# Where does the quasi-condensate power law assume that there are no vortices, and how large is the correction at exponent 1/4?

## Question

For a uniform 2D Bose gas with atomic mass $m$, contact coupling $g$ and mean density $n_0$, I write $\psi=e^{i\theta}\sqrt{n_0+\delta n}$ with $[\delta n(\mathbf r),\theta(\mathbf r')]=i\delta(\mathbf r-\mathbf r')$. The quadratic Hamiltonian

$$H=\int d^2r\left[\frac{\hbar^2n_0}{2m}(\nabla\theta)^2+\frac{\hbar^2(\nabla\delta n)^2}{8mn_0}+\frac g2\,\delta n^2\right]$$

has the Bogoliubov spectrum $\hbar\omega=\sqrt{\epsilon(\epsilon+2gn_0)}$, with $\epsilon=\hbar^2k^2/2m$. Leaving density fluctuations out of the normalised one-body correlation function, I get

$$g_1(s)=e^{-\langle[\theta(\mathbf s)-\theta(0)]^2\rangle/2}\propto s^{-1/(n_0\lambda_T^2)},\qquad \lambda_T^2=\frac{2\pi\hbar^2}{mk_BT}.$$

I want to apply this to ⁸⁷Rb at the Berezinskii–Kosterlitz–Thouless (BKT) point, with exponent 1/4. But my derivation contains no vortices. Where did I drop them, what is the first correction, and how large is it over tens of micrometres?

## Answer

You dropped them when you expanded $\theta$ in Fourier modes. Restoring them raises the exponent, and at the BKT point it multiplies $s^{-1/4}$ by the 1/8 power of a logarithm.

I keep your other premises: an infinite uniform gas in equilibrium, and no density fluctuations in $g_1$. I treat the phase as a classical field on lengths above a cutoff $a$, and take $s\gg a$. With $D_0=n_0\lambda_T^2$ and $L=\ln(s/a)$,

$$\frac{E}{k_BT}=\frac{D_0}{4\pi}\int d^2r\,(\nabla\theta)^2,\qquad g_1(s)=\left\langle e^{i[\theta(\mathbf s)-\theta(0)]}\right\rangle .$$

### Where the assumption enters

If $\theta$ is a smooth, single-valued real field, its Fourier amplitudes are Gaussian, and equipartition gives $\langle|\theta_k|^2\rangle=2\pi/(D_0k^2)$. The average of the exponential is then fixed by the variance:

$$\ln g_1^{(0)}=-\frac1{D_0}\int_0^{1/a}\frac{dk}{k}\,[1-J_0(ks)]=-\frac{L}{D_0}+\text{const}.\tag{1}$$

This is your power law. But a single-valued $\psi$ allows $\theta$ to change by a multiple of $2\pi$ around a loop, and the Fourier expansion omits those configurations.

Add to the smooth field a vortex part $\theta_v=\sum_jq_j\arg(z-z_j)$, where $z$ is the position as a complex number and $q_j=\pm1$. Since $\nabla\theta_v$ has no divergence, the cross term in the energy vanishes on integration by parts. The two parts are therefore independent, and $g_1=g_1^{(0)}g_v$.

### The first correction

Consider a vortex and an antivortex a distance $b$ apart. Each has $|\nabla\theta_v|\simeq1/\rho$ at distances $a<\rho<b$ from its centre, so the pair costs $D_0\ln(b/a)$ in units of $k_BT$, plus a constant. Absorb the constant into a fugacity $y_0$ per vortex, and assume $y_0\ll1$. The mean number of pairs with centre $\mathbf R$ and separation $\mathbf b$ is

$$dN=y_0^2\left(\frac ba\right)^{-D_0}\frac{d^2R\,d^2b}{a^4},\qquad b>a.\tag{2}$$

Let $\Phi$ be the phase difference that one pair produces between $\mathbf s$ and $0$. To order $y_0^2$, $\ln g_v=\int dN\,(e^{i\Phi}-1)$. Reversing $\mathbf b$ reverses $\Phi$, so the sine cancels:

$$\ln g_v=-\frac{2\pi y_0^2}{a^4}\int_a^\infty b\,db\left(\frac ba\right)^{-D_0}A(b,s),\qquad A=\int d^2R\,(1-\cos\Phi),\tag{3}$$

with $A$ averaged over the direction of $\mathbf b$.

Take $b\ll s$. A pair at distance $\rho$ from one of the two points, with $b\ll\rho\ll s$, gives $\Phi\simeq\pm(b/\rho)\sin\varphi$, where $\varphi$ is the angle between $\mathbf b$ and the line to that point. The regions $\rho\lesssim b$ and $\rho\gtrsim s$ contribute of order $b^2$. Adding the neighbourhoods of both points,

$$A\simeq2\int_b^s\rho\,d\rho\int_0^{2\pi}d\varphi\,\frac{b^2\sin^2\varphi}{2\rho^2}=\pi b^2\ln\frac sb .$$

The angle $\Phi$ is unchanged when the two vortices and the two observation points swap roles. Hence $A\simeq\pi s^2\ln(b/s)$ for $b\gg s$, and (3) converges for $D_0>2$.

Keep the logarithmic term for pairs with $b<s$, and put $\ell=\ln(b/a)$:

$$\ln g_v=-2\pi^2y_0^2\int_0^Ld\ell\;e^{(4-D_0)\ell}\,(L-\ell).\tag{4}$$

The local exponent $\eta=-d\ln g_1/dL$ becomes

$$\eta=\frac1{D_0}+2\pi^2y_0^2\,\frac{1-e^{-(D_0-4)L}}{D_0-4}.\tag{5}$$

For $D_0>4$ and $y_0\ll(D_0-4)/(2\pi D_0)$, the power law survives at large $s$, with its exponent raised by $2\pi^2y_0^2/(D_0-4)$. At $D_0=4$ the correction is $2\pi^2y_0^2L$, which grows without bound.

The terms left out of (4) can be sized at $D_0=4$. Writing $A=b^2f(s/b)$ in (3) gives a vortex contribution to $\eta$ of $2\pi y_0^2f(s/a)$. Since $f(s/a)=\pi L+O(1)$, they add a term of order $y_0^2$ that does not grow with $L$.

### Summing the growing terms

Remove the pairs in thin shells of size, smallest first, and let $D(\ell)$ and $y(\ell)$ be the parameters at cutoff $ae^\ell$.

By the logarithmic interaction, a small pair in the phase gradient $\mathbf u$ of distant vortices has energy $\pm Dbu\sin\chi$ in units of $k_BT$, where $\chi$ is the angle between $\mathbf b$ and $\mathbf u$. Expand its Boltzmann factor to second order in $u$ and integrate over one shell with (2). The free energy per area changes by $-\tfrac\pi2D^2y^2u^2\,d\ell$. Comparison with $Du^2/4\pi$ gives $dD=-2\pi^2D^2y^2\,d\ell$.

The weight (2) of the remaining pairs is preserved if $y^2$ is multiplied by $e^{(4-D)d\ell}$. Together these are the Kosterlitz equations, to lowest order in $y$:

$$\frac{d}{d\ell}\frac1D=2\pi^2y^2,\qquad\frac{dy^2}{d\ell}=(4-D)\,y^2.\tag{6}$$

As in (4), each shell adds $-(L-\ell)\,d(1/D)$ to $\ln g_1$. Adding (1) and integrating by parts gives

$$\ln g_1=-\int_0^L\frac{d\ell}{D(\ell)}+\text{const},\tag{7}$$

so $\eta=1/D(L)$. The exponent at infinite distance is $1/(n_s\lambda_T^2)$, with the superfluid density defined by $n_s\lambda_T^2=D(\infty)$.

The fugacity falls while $D>4$ and grows once $D<4$. The BKT point is the trajectory that ends at $y=0$, $D=4$, which gives the exponent 1/4. Equations (6) conserve $2\pi^2y^2-4/D-\ln D$. With $x=1-4/D$, this trajectory is therefore

$$2\pi^2y^2=-x-\ln(1-x)=\frac{x^2}{2}+O(x^3).\tag{8}$$

Let $x_0=1-4/D_0$ be small. The shift predicted by (5) then tends to $x_0/8$, half of the distance $x_0/4$ from $1/D_0$ to 1/4, so the summation is needed even for small $y_0$.

To leading order in $x$, (6) and (8) give $dx/d\ell=-2x^2$, whose solution is $x=x_0/(1+2x_0\ell)$. Because $\eta=(1-x)/4$, equation (7) yields

$$\boxed{\;\eta=\frac14-\frac{x_0}{4(1+2x_0L)},\qquad g_1(s)\propto s^{-1/4}\left(1+2x_0\ln\frac sa\right)^{1/8}.\;}\tag{9}$$

The correction to $\eta$ is of order $x$, whereas the terms left out of (4) are of order $y^2$, which by (8) is of order $x^2$.

### Size for rubidium-87

Take $m$ = 86.909 amu and $T$ = 100 nK, so that $\lambda_T$ = 0.592 µm. For a model gas, assume a coupling $mg/\hbar^2$ = 0.1 and a short-distance value $D_0$ = 5. Assume also that the cutoff is the healing length, $a=\hbar/\sqrt{mgn_0}$. The following numbers belong to this model.

The density is $n_0$ = 14.3 µm⁻², and $a$ = 0.837 µm. At $k=1/a$ the Bogoliubov energy is 0.089 $k_BT$, so the retained modes have $\hbar\omega<k_BT/10$, in line with the classical treatment.

The assumed $D_0$ gives $x_0$ = 0.20 . By (8), placing the gas at the BKT point then fixes $y_0$ = 0.034. Vortex pairs of all sizes lower the stiffness from $n_0$ to $n_s$ = 11.4 µm⁻².

The table evaluates (9), with $g_1$ and both comparison laws normalised at $s_1$ = 5 µm.

| $s$ (µm) | $\eta$ | $g_1(s)/g_1(s_1)$ | ratio to the pure $s^{-1/4}$ law | ratio to the vortex-free $s^{-1/D_0}$ law |
|---|---|---|---|---|
| 10 | 0.225 | 0.857 | 1.019 | 0.984 |
| 30 | 0.229 | 0.667 | 1.045 | 0.955 |
| 100 | 0.233 | 0.505 | 1.068 | 0.920 |

At 100 µm, vortices reduce the ratio $g_1(s)/g_1(s_1)$ by 8.0 % relative to your formula with $n_0$. If you instead insert $n_s$ and use a pure exponent 1/4, the corrected ratio $g_1(s)/g_1(s_1)$ lies 6.8 % above your prediction, because pairs larger than $s$ have not yet lowered the stiffness at that distance. A single power law drawn through the values at 5 µm and 100 µm has the exponent 0.228, below 1/4 although the model gas is at the BKT point.

The logarithmic factor in (9) stands out when $g_1$ is divided by the pure $s^{-1/4}$ law, as plotted here for $D_0$ = 5 and $a$ = 0.837 µm, with all laws normalised at $s_1$ = 5 µm. The result with vortices lies between the two power laws: it decays faster than the vortex-free $s^{-1/D_0}$ but more slowly than $s^{-1/4}$. At 100 µm the plotted ratio has reached 1.068, against 1.162 without vortices.

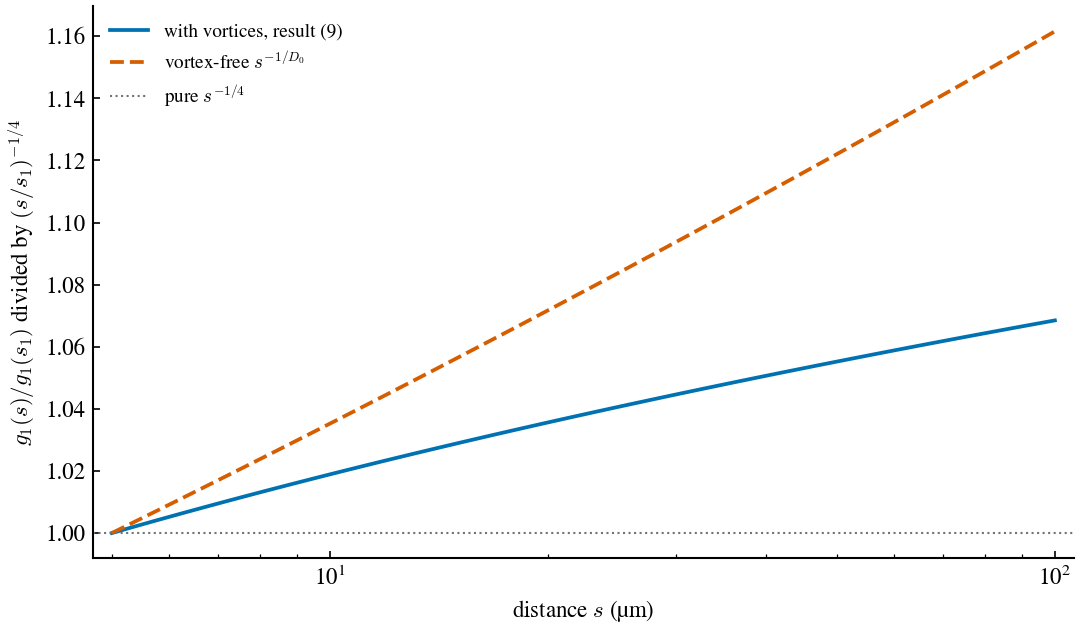

